\section*{Threshold shift from a thickness error in a silicon nanosheet}

\textbf{Problem.} An n-channel silicon nanosheet transistor has an undoped body of thickness $t=5\ \mathrm{nm}$. I model the body as a hard-wall well with an assumed confinement mass $m=0.92\,m_0$, where $m_0$ is the free-electron mass. I read the roughness as a thickness error $\delta t=\pm 0.2\ \mathrm{nm}$ between devices, each with a uniform body. Given $\hbar^2/m_0=0.07620\ \mathrm{eV\,nm^2}$, find

(a) the lowest subband energy;

(b) the threshold shift, to first order in $\delta t$ and without that expansion;

(c) the first-order shift for a body of $2.5\ \mathrm{nm}$ with the same error, and for a monolayer of uniform thickness.

\textbf{Premises.} Electrons occupy the lowest subband alone and move freely in the plane. The potential $\psi$ is flat across the body. I define the threshold $V_T$ as the gate voltage at which the electron density per sheet area reaches a fixed value $n_T$. Temperature, gate stack and source Fermi level are the same in all devices, and $q>0$.

\textbf{Solution.} (a) The wavefunction $\sin(\pi x/t)$ vanishes at both walls and has no node between them, so it is the ground state. The Schr\"odinger equation gives its energy above the band edge:
\begin{equation}
E_1(t)=\frac{\pi^2\hbar^2}{2mt^2}.
\end{equation}
With the data,
\begin{equation}
E_1=\frac{\pi^2\,(0.07620\ \mathrm{eV\,nm^2})}{2\,(0.92)\,(5\ \mathrm{nm})^2}=16.3\ \mathrm{meV}.
\end{equation}

(b) I measure energies from the source Fermi level and write the band edge as $E_{c0}-q\psi$. The density of states per area, $D$, is constant within a parabolic subband and independent of $t$. Integrating it with the Fermi function gives
\begin{equation}
n=Dk_BT\ln\left[1+\exp\left(\frac{q\psi-E_{c0}-E_1}{k_BT}\right)\right].
\end{equation}
This rises monotonically with $q\psi-E_1$. Holding $n=n_T$ therefore requires $\Delta\psi=\Delta E_1/q$.

The gate voltage is $V_G=V_0+\psi+qn/C$, with $V_0$ and the insulator capacitance per area $C$ fixed. At $n=n_T$ the last term is the same in every device, so $\Delta V_T=\Delta E_1/q$. Differentiating $E_1$ gives
\begin{equation}
\delta V_T=-\frac{\pi^2\hbar^2}{q\,m\,t^3}\,\delta t .
\end{equation}
For the thinner body, $\delta t=-0.2\ \mathrm{nm}$:
\begin{equation}
\delta V_T=\frac{\pi^2\,(0.07620\ \mathrm{eV\,nm^2})(0.2\ \mathrm{nm})}{q\,(0.92)\,(5\ \mathrm{nm})^3}=+1.31\ \mathrm{mV}.
\end{equation}
The thicker body has the opposite first-order shift. Without the expansion,
\begin{equation}
\Delta V_T=\frac{E_1(t)}{q}\left[\left(\frac{t}{t+\delta t}\right)^2-1\right],
\end{equation}
which gives $1.39\ \mathrm{mV}$ for the thinner body and $-1.23\ \mathrm{mV}$ for the thicker one. The thinner body shifts more in magnitude because $E_1(t)$ is convex.

(c) Halving $t$ at fixed $m$ and $\delta t$ multiplies the first-order shift by $2^3=8$. The $2.5\ \mathrm{nm}$ body thus shifts by $10.5\ \mathrm{mV}$ in magnitude.

Body thickness $t$ is varied in the figure, which shows the magnitude of the threshold shift at fixed $m=0.92\,m_0$ and $|\delta t|=0.2\ \mathrm{nm}$. All three curves rise steeply as the body thins. The first-order shift lies below the unexpanded result for the thinner body and above that for the thicker one, and the gaps widen towards small $t$.

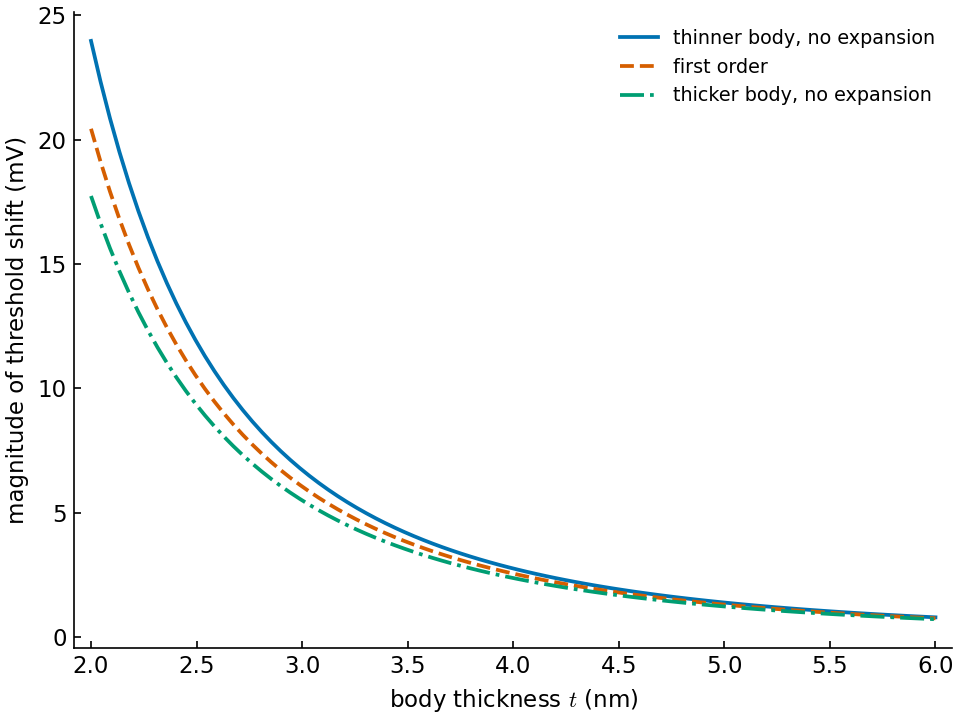

For a monolayer of uniform thickness, $\delta t=0$ and this contribution is zero, whatever $m$ and $t$ describe it. Its advantage comes from the absent thickness error: the coefficient $\pi^2\hbar^2/(qmt^3)$ itself grows as $t$ falls.